# Monotone current and uniqueness in a one-dimensional unipolar device

**1. Premises and signs.** A bar occupies $0\le x\le L$. Its mobile charge consists of electrons, of charge $-q$ with $q>0$ and density $n(x)$, with no holes, generation or recombination. The mobility $\mu$, permittivity $\varepsilon$ and temperature $T$ are positive constants. The diffusivity is $\mu U$ with $U=k_BT/q$, which is the Einstein relation for nondegenerate carriers. The net density of ionised donors $N(x)$ is bounded, piecewise continuous and independent of bias, and it may have either sign.

Let $\psi$ be the electrostatic potential, with $\psi(0)=0$, let $E=-\psi'$ be the field, and let $J$ be the conventional current density along $+x$. Poisson's equation, steady continuity and the contact conditions read

$$\varepsilon E'=q\,(N-n), \tag{1}$$

$$J=q\mu\,(nE+Un')=\text{constant}, \tag{2}$$

$$n(0)=n_0>0,\qquad n(L)=n_L>0. \tag{3}$$

The contact densities $n_0$ and $n_L$ are independent of bias. A *steady state* is a solution $(n,E,J)$ in which $n$ is continuously differentiable and $E$ is continuous and piecewise continuously differentiable. These premises are the range of validity of all that follows.

**2. The density is positive without being assumed so.** Multiplying (2) by $e^{-\psi/U}/(q\mu U)$ and using $E=-\psi'$ gives

$$\left(ne^{-\psi/U}\right)'=\frac{J}{q\mu U}\,e^{-\psi/U}. \tag{4}$$

The right side has the sign of $J$ throughout the bar. Hence $ne^{-\psi/U}$ is monotone or constant and lies between its two end values, which are positive by (3). Thus $n>0$, and by continuity $n$ has a positive minimum on $[0,L]$.

Integrating (4) and eliminating $J$ with the condition at $x=L$ expresses the density through the potential:

$$n=e^{\psi/U}\left[(1-\theta)\,n_0+\theta\,n_Le^{-\psi(L)/U}\right],\qquad \theta(x)=\frac{\int_0^xe^{-\psi/U}\,dx'}{\int_0^Le^{-\psi/U}\,dx'}. \tag{5}$$

**3. Which voltage is meant.** Since $n>0$, the quasi-Fermi potential $\varphi=\psi-U\ln(n/n_0)$ is defined, and (2) becomes $\varphi'=-J/(q\mu n)$. The terminal voltage is defined as $V=\varphi(0)-\varphi(L)$. Evaluating it from the definition of $\varphi$, and again from $\varphi'$, gives

$$V=\int_0^LE\,dx+U\ln\frac{n_L}{n_0}=\frac{J}{q\mu}\int_0^L\frac{dx}{n}. \tag{6}$$

The second form shows that $V$ has the sign of $J$ and vanishes with it. The slope of the characteristic needs a further argument, because $n$ changes with $J$. The first form supplies the starting point: its logarithmic term is the same in every state, so a change of voltage is the integral of the change of field.

**4. Subtracting two states removes the doping.** Take any two steady states $a$ and $b$ of the same bar, however far apart. Write

$$\delta=E_b-E_a,\qquad \Delta n=n_b-n_a,\qquad \Delta J=J_b-J_a,\qquad \Delta V=V_b-V_a=\int_0^L\delta\,dx .$$

In the difference of the two Poisson equations $N$ cancels:

$$\Delta n=-\frac{\varepsilon}{q}\,\delta'. \tag{7}$$

Because $\Delta n$ is continuously differentiable, $\delta$ is twice continuously differentiable, even across a jump of the doping. Because both states obey (3), $\Delta n$ vanishes at the contacts, and so does $\delta'$.

The drift terms are subtracted by the identity

$$n_bE_b-n_aE_a=n_a\,\delta+E_b\,\Delta n,$$

in which no product of differences has been dropped. With the same constant $\mu$ in both states, (2) gives $\Delta J/(q\mu)=n_a\delta+E_b\Delta n+U\Delta n'$. Inserting (7) yields

$$-\frac{\varepsilon U}{q}\,\delta''-\frac{\varepsilon}{q}\,E_b\,\delta'+n_a\,\delta=\frac{\Delta J}{q\mu},\qquad \delta'(0)=\delta'(L)=0. \tag{8}$$

For the given pair of states this is a linear equation for $\delta$. Its right side is constant, and the coefficient of $\delta$ is positive by comment 2.

**5. The extremum may sit at a contact.** The continuous function $\delta$ takes its minimum on $[0,L]$ at some point $x_-$. There $\delta'(x_-)=0$: at an interior point because it is an extremum, at a contact because of the end conditions in (8). Taylor's formula, one-sided at a contact, then gives

$$0\le\delta(x_-+h)-\delta(x_-)=\tfrac12\,\delta''(x_-)\,h^2+o(h^2).$$

Since $h^2>0$ for either sign of $h$, it follows that $\delta''(x_-)\ge0$ in both cases. At $x_-$ the term containing $E_b$ drops out of (8), whatever the sign of the field, and what remains is

$$n_a(x_-)\,\delta(x_-)=\frac{\Delta J}{q\mu}+\frac{\varepsilon U}{q}\,\delta''(x_-)\ge\frac{\Delta J}{q\mu}.$$

At a point $x_+$ where $\delta$ takes its maximum, $\delta'=0$ and $\delta''\le0$, so the inequality is reversed. Dividing by the positive densities gives, for every $x$,

$$\frac{\Delta J}{q\mu\,n_a(x_-)}\le\delta(x)\le\frac{\Delta J}{q\mu\,n_a(x_+)}. \tag{9}$$

**6. Equal currents and unequal currents are separate cases.** If $\Delta J=0$, (9) forces $\delta=0$ everywhere, and (7) gives $\Delta n=0$. Two states with the same current therefore coincide.

If $\Delta J\ne0$, of either sign, (9) places $\delta/\Delta J$ between two values of $1/(q\mu n_a)$:

$$\frac{1}{q\mu\max n_a}\le\frac{\delta(x)}{\Delta J}\le\frac{1}{q\mu\min n_a}. \tag{10}$$

A larger current thus means a larger field at every point of the bar. Integrating over the bar shows that $\Delta V/\Delta J$ is positive, and taking reciprocals gives

$$\boxed{\;0<\frac{q\mu}{L}\min n_a\le\frac{\Delta J}{\Delta V}\le\frac{q\mu}{L}\max n_a\;} \tag{11}$$

Exchanging the labels leaves the quotient unchanged, so (11) also holds with $n_b$ in place of $n_a$.

**7. Uniqueness needs both cases.** Suppose two states have the same voltage. Unequal currents would give $\Delta V\ne0$ by (10), so the currents are equal. By the first case of comment 6 the states then coincide. Hence each voltage has at most one steady state, and by (11) the current increases strictly with the voltage.

Now hold state $a$ fixed and let $V_b$ tend to $V_a$. The lower bound in (11) does not move, so wherever the derivative exists,

$$\frac{dJ}{dV}\ge\frac{q\mu}{L}\min n>0 .$$

Negative differential resistance is impossible on the steady characteristic, and so is a point of zero slope.

**8. The bounds can be read from the data.** Define

$$n_-=\min\{n_0,\,n_L,\,\inf N\},\qquad n_+=\max\{n_0,\,n_L,\,\sup N\}.$$

Where $N$ is continuous, differentiating (2) gives $Un''+En'=-nE'$. With (1) this becomes

$$\left(n'e^{-\psi/U}\right)'=\frac{q}{\varepsilon U}\,n\,(n-N)\,e^{-\psi/U}. \tag{12}$$

Suppose $n>n_+$ somewhere, and let $(x_1,x_2)$ be a maximal interval on which this holds. The contact values do not exceed $n_+$, so $n=n_+$ at both ends of the interval, with $n'(x_1)\ge0$ and $n'(x_2)\le0$. Inside it the right side of (12) is positive. The continuous function $n'e^{-\psi/U}$ would then rise strictly from a nonnegative value to a nonpositive one, which is a contradiction.

On an interval where $0<n<n_-$ the right side of (12) is negative, and the same argument applies with all signs reversed. Therefore, at every bias,

$$n_-\le n\le n_+,\qquad \frac{q\mu\,n_-}{L}\le\frac{\Delta J}{\Delta V}\le\frac{q\mu\,n_+}{L}. \tag{13}$$

If $n_-\le0$, strict monotonicity still follows from (11). For a uniform bar with $N=n_0=n_L$ the two bounds in (13) coincide and give $J=q\mu NV/L$.

**9. Existence is a separate step.** Fix $V$. By (6) this fixes $\psi(L)=U\ln(n_L/n_0)-V$. Write $\psi=\psi(L)\,x/L+v$, with $v$ in the Banach space of continuous functions that vanish at both ends, under the maximum norm. Formula (5) assigns a density $n[v]$ to each $v$. Define $Kv=w$ by

$$w''=\frac{q}{\varepsilon}\,\bigl(n[v]-N\bigr),\qquad w(0)=w(L)=0 .$$

A fixed point of $K$ is a steady state at voltage $V$. The map is continuous, because (5) depends continuously on $v$. It sends bounded sets to sets with bounded $w''$, hence bounded $w'$ and $w$, so it is compact by the Arzelà–Ascoli theorem.

Schaefer's theorem states that a continuous compact map of a Banach space into itself has a fixed point if the solutions of $v=\sigma Kv$, $0\le\sigma\le1$, form a bounded set. For $\sigma=0$ the solution is $v=0$. For $\sigma>0$ a solution is a steady state of a bar with permittivity $\varepsilon/\sigma$. The bound $0<n\le n_+$ does not contain the permittivity, so

$$|v''|\le M=\frac{q}{\varepsilon}\,\bigl(n_++\sup|N|\bigr),\qquad |v|\le\tfrac12Mx(L-x)\le\tfrac18ML^2 .$$

The theorem applies. Together with comment 7, this shows that **every voltage has a unique steady state, and $J(V)$ is strictly increasing**. By (13), $J(V)$ is also Lipschitz continuous.

**10. Illustration: an n-type germanium bar with sinusoidal doping.** Take a bar of length 1000 nm at 300 K, with

$$N(x)=\bar N\left[1+m\sin\frac{2\pi x}{L}\right],\qquad n_0=n_L=\bar N,$$

where $\bar N$ = 10¹⁵ cm⁻³ and $m$ = 0.8. The static dielectric constant of germanium is 16.2 (compiled value, Ioffe Institute). The mobility is an assumed constant, 3000 cm²/(V s), and the results are those of the model of comment 1 with this parameter.

The reference conductance per area is $g=q\mu\bar N/L$ = 4810 A/(V cm²). Since $n_\pm=\bar N(1\pm m)$, (13) confines every secant slope, at any bias, to the range from 961 to 8650 A/(V cm²).

To compute states, put $s=x/L$, $f=EL/U$, $d=N/\bar N$ and $j=J/(gU)$, with $U$ = 25.9 mV. Equation (1) gives $n/\bar N=d-\lambda^2f'$, where $\lambda^2=\varepsilon U/(q\bar NL^2)$ = 0.0231 and primes now denote $d/ds$. Equations (2), (3) and (6) become

$$(d-\lambda^2f')\,f+d'-\lambda^2f''=j,\qquad f'(0)=f'(1)=0,\qquad V=U\int_0^1f\,ds .$$

Represent $f$ by a polynomial of degree 17 on 18 Chebyshev–Lobatto nodes. Impose the differential equation at the interior nodes, with $ff'$ taken as the derivative of the interpolant of $f^2/2$, and impose the end conditions at the other two. Three Newton steps from $f=j$ give the table. Its extrema are taken over the nodes, and each secant joins a row to the one above.

| $J$ (A/cm²) | $V$ (mV) | $\min n/\bar N$ | $\max n/\bar N$ | $\Delta J/(g\,\Delta V)$ |
|---|---|---|---|---|
| 0 | 0 | 0.63 | 1.45 | – |
| 250 | 57.3 | 0.62 | 1.42 | 0.91 |
| 500 | 116 | 0.63 | 1.40 | 0.89 |
| 1000 | 234 | 0.65 | 1.34 | 0.88 |

For the three nonzero currents, the two forms of $V$ in (6) differ by a relative amount below 0.001. Each scaled secant lies between the scaled density extrema of both states that it joins, as (11) requires.

How closely do the bounds confine the characteristic of this bar? The figure shows the tabulated states, for $m$ = 0.8, with the limits on a secant from the origin: (13) gives lines of slope $(1\pm m)g$ from the doping and contact densities alone, and (11), with the zero-current state as $a$, narrows the slopes to the range from 0.63 $g$ to 1.45 $g$. The computed current rises almost linearly with the voltage and stays inside the narrower wedge.

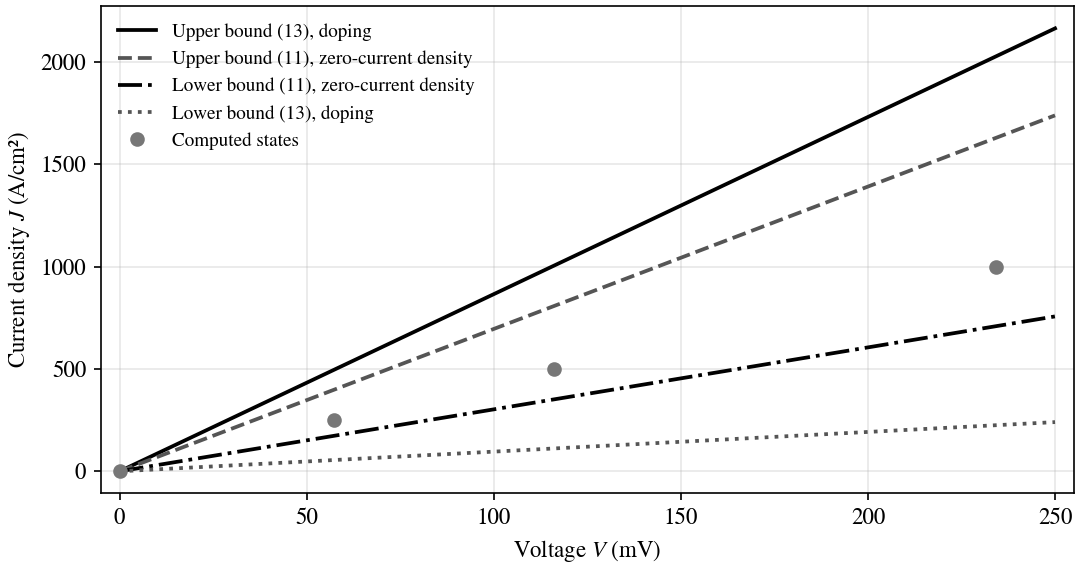

Between the first and last rows, the scaled field increment $q\mu\bar N\,\delta/\Delta J$ ranges over the nodes from 0.85 to 1.33. It is positive at every node and lies within the limits 0.69 and 1.59 that (10) gives from the zero-current density.